The Wiener process: covariance, quadratic variation and roughness

1. Premises

Let W(t), t ≥ 0, be a real random process. Angle brackets denote the average over its realisations, or paths, P denotes probability, and Var X = ⟨X²⟩ − ⟨X⟩². A statement holds almost surely if it holds with probability one. W is a Wiener process with constant diffusion coefficient D > 0 if it satisfies four premises.

(a) W(0) = 0.

(b) Increments over non-overlapping time intervals are mutually independent.

(c) For t > s, the increment W(t) − W(s) is Gaussian with mean zero and variance 2D(t − s).

(d) Every path is a continuous function of t.

Premises (b) and (c) are compatible: a sum of independent Gaussian variables is Gaussian, and their variances add as the lengths of adjacent intervals do. By (a) and (c), W(t) has for t > 0 the probability density

p(x, t) = (4πDt)^(−1/2) exp[−x²/(4Dt)].

Differentiation shows that ∂p/∂t = D ∂²p/∂x². The factor 2 in (c) thus makes D the coefficient of the diffusion equation, with the dimension of W² per unit time.

2. Gaussian moments and a convergence lemma

Let X be Gaussian with mean zero and variance σ². Its density is even, so the substitution z = x²/(2σ²) gives, for n ≥ 0,

⟨|X|ⁿ⟩ = 2(2πσ²)^(−1/2) ∫₀^∞ xⁿ exp[−x²/(2σ²)] dx = (2σ²)^(n/2) Γ((n + 1)/2)/√π.

With Γ(1) = 1, Γ(3/2) = √π/2 and Γ(5/2) = 3√π/4, this yields

⟨|X|⟩ = σ√(2/π),  ⟨X²⟩ = σ²,  ⟨X⁴⟩ = 3σ⁴.  (1)

The density has its maximum, (2πσ²)^(−1/2), at the origin. Multiplying this maximum by the length 2a of the interval from −a to a bounds the probability of a small value:

P(|X| ≤ a) ≤ (a/σ)√(2/π).  (2)

The following lemma turns statements about averages into statements about single paths. Let the random variables Y_N have mean 1 and variance b/N, where b is a constant. Chebyshev's inequality, which holds for any variable of finite variance, gives for every ε > 0

P(|Y_N − 1| > ε) ≤ b/(Nε²).  (3)

Along the dyadic sequence N = 2, 2², 2³, … these bounds form a geometric series with the finite sum b/ε². By the first Borel–Cantelli lemma, if the probabilities of a sequence of events have a finite sum, then almost surely no more than finitely many of the events occur, whether or not they are independent. Hence almost surely |Y_N − 1| ≤ ε for all sufficiently large dyadic N. Apply this to ε = 1, 1/2, 1/3, … in turn. A countable union of events of probability zero has probability zero, so Y_N → 1 almost surely along the dyadic sequence.

3. Covariance

By (a) and (c), ⟨W(t)⟩ = 0. For t ≥ s, split the later value into the earlier value and an increment:

⟨W(t)W(s)⟩ = ⟨W(s)²⟩ + ⟨[W(t) − W(s)] W(s)⟩.

By (a), W(s) is itself the increment over [0, s]. By (b) it is independent of the increment over [s, t], so the last average factorises into two means, both zero. The first term equals 2Ds by (c). Exchanging the roles of t and s covers the other ordering, and therefore

⟨W(t)W(s)⟩ = 2D min(t, s).  (4)

The values of W at any finite set of times are linear combinations of independent Gaussian increments. They are therefore jointly Gaussian, and the zero mean together with (4) determines their joint distribution. Dividing (4) by the two standard deviations gives the correlation coefficient √(s/t) for 0 < s ≤ t. The variance 2Dt depends on time, so W is not stationary, although the distribution of an increment is independent of where its interval begins.

Now define the mean rate of change over a time τ > 0,

ξ_τ(t) = [W(t + τ) − W(t)]/τ.

For a lag u ≥ 0, expand the product ξ_τ(t)ξ_τ(t + u) into four terms and apply (4) to each:

⟨ξ_τ(t)ξ_τ(t + u)⟩ = (2D/τ²)[(t + τ) − min(t + τ, t + u) − t + t] = (2D/τ²)[τ − min(τ, u)].

The result is independent of t. By the symmetry of the product, the covariance for either sign of the lag is

C_τ(u) = (2D/τ²) max(τ − |u|, 0).  (5)

This is a triangle of height 2D/τ, base 2τ and area 2D, so it tends to 2Dδ(u) as τ → 0, in the sense of distributions. Define the two-sided spectrum as the integral of C_τ(u)exp(iωu) over all u. Then

S_τ(ω) = (4D/τ²) ∫₀^τ (τ − u) cos(ωu) du = 2D [sin(ωτ/2)/(ωτ/2)]²,  (6)

which tends to 2D at every fixed ω. These limits give the meaning of the Langevin equation dW/dt = ξ(t), in which ξ is Gaussian white noise with ⟨ξ(t)ξ(s)⟩ = 2Dδ(t − s).

4. Quadratic variation

Fix t > 0 and divide [0, t] into N equal subintervals of length h = t/N. Write W_k = W(kh) and Δ_k = W_k − W_(k−1) for k = 1, …, N. By (b) and (c), the Δ_k are independent Gaussian variables with mean zero and variance

σ² = 2Dh = 2Dt/N.

Define the sum of squared increments Q_N = Σ Δ_k², where this and all later sums run from k = 1 to N. Its mean is

⟨Q_N⟩ = Nσ² = 2Dt,  (7)

whatever the value of N. In the square of Q_N there are N terms of the form Δ_k⁴ and N(N − 1) products of two different squares, whose averages factorise by independence. With (1),

⟨Q_N²⟩ = 3Nσ⁴ + N(N − 1)σ⁴ = N²σ⁴ + 2Nσ⁴.

Subtracting the square of the mean leaves

Var Q_N = 2Nσ⁴ = 8D²t²/N.  (8)

By (7), this variance is the mean square of Q_N − 2Dt, and it vanishes as N → ∞. Moreover, Q_N/(2Dt) has mean 1 and variance 2/N, so the lemma of Section 2 applies with b = 2. The limit of Q_N, called the quadratic variation, is therefore not random:

Q_N → 2Dt,  (9)

in mean square, and almost surely along the dyadic sequence. A single path on an interval of any positive length thus determines D. At finite N, the estimator Q_N/(2t) has mean D and relative standard deviation √(2/N).

The quadratic variation also enters the rules of integration. Summing the identity W_k² − W_(k−1)² = 2W_(k−1)Δ_k + Δ_k² over k and using (a) gives

Σ W_(k−1)Δ_k = [W(t)² − Q_N]/2 → W(t)²/2 − Dt.  (10)

The mean-square limit of this sum, in which the integrand is taken at the left end of each subinterval, defines the Itô integral ∫W dW. It falls short of the value W(t)²/2 of ordinary calculus by half the quadratic variation.

5. Total variation

On the same grid define V_N = Σ |Δ_k|, the distance covered by the polygon through the sampled values. From (1),

⟨V_N⟩ = Nσ√(2/π) = √(4DtN/π).  (11)

The mean diverges as √N, because the number of steps grows as N while their typical size falls as 1/√N. To carry this over to single paths we need the variance. Each term has variance ⟨Δ_k²⟩ − ⟨|Δ_k|⟩² = σ²(1 − 2/π), and the variances of independent terms add:

Var V_N = Nσ²(1 − 2/π) = 2Dt(1 − 2/π).  (12)

This is independent of N. Dividing (12) by the square of (11) shows that V_N/⟨V_N⟩ has variance (π/2 − 1)/N. The lemma applies with b = π/2 − 1, so V_N/⟨V_N⟩ → 1, and hence V_N → ∞, almost surely along the dyadic sequence.

The total variation of a path on [0, t] is the supremum of the sum of absolute increments over all finite partitions of the interval. It is at least as large as every V_N and is therefore almost surely infinite. The same argument holds on any other fixed interval, since its increments obey (b) and (c). There are countably many intervals with rational end points, and every interval of positive length contains one of them. Almost surely, then, a path has infinite total variation on every interval of positive length.

A function f with a continuous derivative on [0, t] behaves differently. Its derivative is bounded, |df/dt| ≤ K, and the mean value theorem bounds each increment by Kh. It follows that

Q_N ≤ K²t²/N,  V_N ≤ Kt  (13)

for such a function, and the second bound holds for unequal partitions too. Its quadratic variation vanishes and its total variation is finite. Almost surely, a Wiener path is therefore continuously differentiable on no interval.

6. Absence of a derivative at any point

At a fixed time, (5) gives ⟨ξ_τ²⟩ = 2D/τ, which diverges as τ → 0. A family that converges in mean square has convergent second moments, so W has no mean-square derivative. To exclude a derivative of the path at all of the uncountably many times at once, we reduce the question to countably many events on the grids.

Suppose that a path has a finite derivative at some time s with 0 ≤ s < t. Its difference quotients are then bounded near s, so there are a positive integer κ and a number η, with 0 < η < t − s, such that

|W(r) − W(s)| ≤ κ(r − s)  for s ≤ r ≤ s + η.

Take any N large enough that 4h ≤ η, and choose the integer j with (j − 1)h ≤ s < jh. The four grid points jh, (j + 1)h, (j + 2)h and (j + 3)h lie between s and s + 4h, so at each of them W differs from W(s) by at most 4κh. By the triangle inequality, the three consecutive increments Δ_(j+1), Δ_(j+2) and Δ_(j+3) each have modulus at most 8κh.

Let A(N, κ) be the event that some three consecutive increments on the grid of N subintervals all satisfy this bound. For one increment, (2) with a = 8κh and σ = √(2Dh) gives

P(|Δ_k| ≤ 8κh) ≤ 8κ√(h/(πD)).

For three independent increments the bound is cubed. There are fewer than N consecutive triples, and the probability of a union is at most the sum of the probabilities. With h = t/N,

P(A(N, κ)) ≤ N [8κ√(t/(πDN))]³ = (8κ)³ [t/(πD)]^(3/2)/√N.  (14)

The supposed path belongs to A(N, κ) for every N from some N₀ onward. For fixed κ and N₀, the probability of belonging to all these events is no greater than the bound (14) for each N ≥ N₀. That bound tends to zero, so the probability is zero. The union over the countably many positive integers κ, N₀ and t still has probability zero. Under premises (a) to (d), a path is therefore continuous everywhere and, almost surely, has a finite derivative nowhere.

7. Phase drift of a quartz oscillator

Model the output of a quartz oscillator as a signal proportional to cos[ω₀t + W(t)], with nominal angular frequency ω₀ = 2πν₀. Here W is the phase deviation in radians, counted from its value at t = 0 and followed continuously without reduction modulo 2π. The model assumes that the frequency noise is Gaussian and white at all frequencies, with the two-sided angular-frequency spectrum 2D of Section 3, and that the phase is read without error. W is then a Wiener process, with D in rad²/s.

The fractional frequency deviation averaged over the kth of a series of adjacent intervals of length τ is

y_k = [W(kτ) − W((k − 1)τ)]/(ω₀τ).

The Allan variance is defined as σ_y²(τ) = ⟨(y_(k+1) − y_k)²⟩/2. By (b) and (c), the y_k are independent, with mean zero and variance 2D/(ω₀²τ). The cross term in the square thus averages to zero and the two remaining terms are equal, so that

σ_y²(τ) = 2D/(ω₀²τ),  D = ω₀²τσ_y²(τ)/2.  (15)

Take as assumed parameters of the model ν₀ = 10 MHz and an Allan deviation σ_y = 1.0 × 10⁻¹¹ at τ = 1 s. Equation (15) gives D = 1.97 × 10⁻⁷ rad²/s.

After t = 1000 s the root-mean-square phase deviation is √(2Dt) = 0.0199 rad. A clock that counts the cycles has the time error W/ω₀, whose root-mean-square value is 0.316 ns. By (4), the phase deviations at s = 250 s and at t have the covariance 9.87 × 10⁻⁵ rad² and the correlation coefficient 0.50.

Now sample this record at N equal steps. By (7), the sum of squared phase steps has the mean 3.95 × 10⁻⁴ rad² for every N. By (12), the sum of their moduli has the standard deviation 0.0120 rad, also for every N. The table lists the quantities that depend on N: the standard deviation of Q_N from (8), the mean of V_N from (11), and the root-mean-square frequency deviation over one step, δν = √(2D/h)/(2π), from (5).

N | h (s) | √(Var Q_N) (rad²) | ⟨V_N⟩ (rad) | δν (Hz)
100 | 10 | 5.58 × 10⁻⁵ | 0.159 | 3.16 × 10⁻⁵
10000 | 0.100 | 5.58 × 10⁻⁶ | 1.59 | 3.16 × 10⁻⁴
1000000 | 0.00100 | 5.58 × 10⁻⁷ | 15.9 | 0.00316

Each hundredfold refinement divides the scatter of Q_N by ten and multiplies both ⟨V_N⟩ and δν by ten. The relative standard deviation of the estimate of D falls from 14.1 % on the coarsest grid to 0.141 % on the finest, where the mean accumulated phase travel ⟨V_N⟩ is 798 times the root-mean-square net drift. Finer sampling of the model oscillator thus makes the estimate of its phase diffusion coefficient converge, while its frequency averaged over one step approaches no instantaneous value.

The means and standard deviations of Q_N and V_N, divided by 2Dt = 3.95 × 10⁻⁴ rad² and √(2Dt) = 0.0199 rad respectively, are plotted against N for the record of length t = 1000 s; in these units the curves are the same for every D and t. The mean of Q_N stays fixed while its scatter falls as 1/√N, so the quadratic variation has a definite limit. For V_N it is the scatter that stays fixed, at 0.603 in these units, while the mean grows without bound as √N.

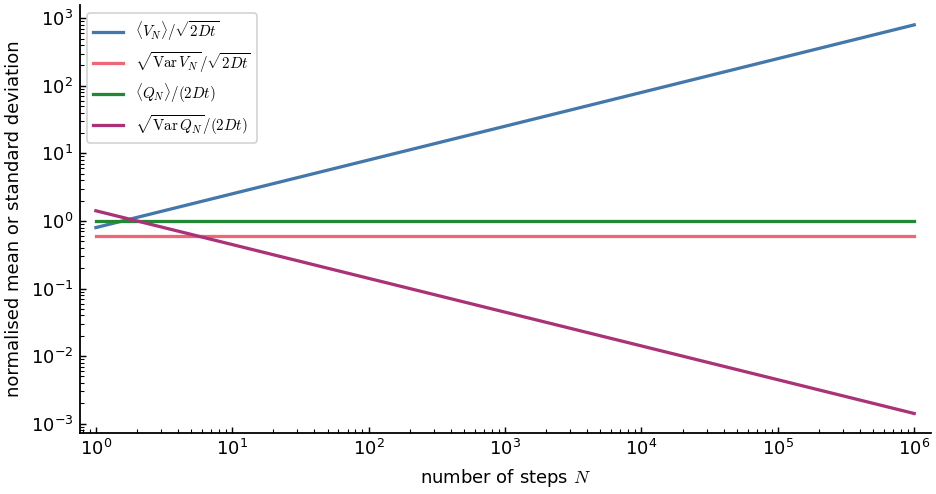

